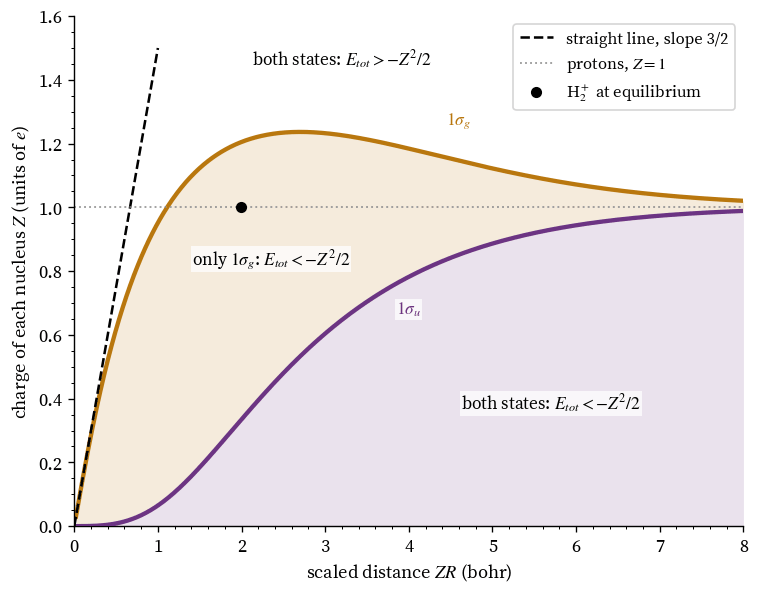

# Reading a quantum number from a slope

## What is drawn

The horizontal axis is nuclear charge times separation, $ZR$, from 0 to 8 bohr; the vertical axis is the charge $Z$ of each of two equal nuclei sharing one electron. The orange curve ($1\sigma_g$) leaves the origin along a dashed line of slope 3/2, peaks near $ZR=2.7$, then sinks towards the dotted line $Z=1$. The purple curve ($1\sigma_u$) starts flat and climbs in an S-shape towards that line from below. A black dot, H$_2^+$ at equilibrium, lies in the orange band between the curves.

## What the start reveals

Both curves come from solving the one-electron problem with fixed nuclei and continuously variable charge. On each, the total energy equals $-Z^2/2$ hartree, that of one atom and a distant bare nucleus. Nuclear repulsion $Z^2/R$ therefore cancels the electron's energy gain over the single atom. Height divided by horizontal position is $1/R$: the gain in units of $Z^2$.

Near the origin the nuclei act as one of charge $2Z$, with electron energy $-2Z^2/n^2$. Hence

$$\text{initial slope}=\frac{2}{n^2}-\frac12.$$

Orange's 3/2 gives $n=1$; purple's zero gives $n=2$. Since $1\sigma_u$ is odd under inversion, it merges into a 2p state.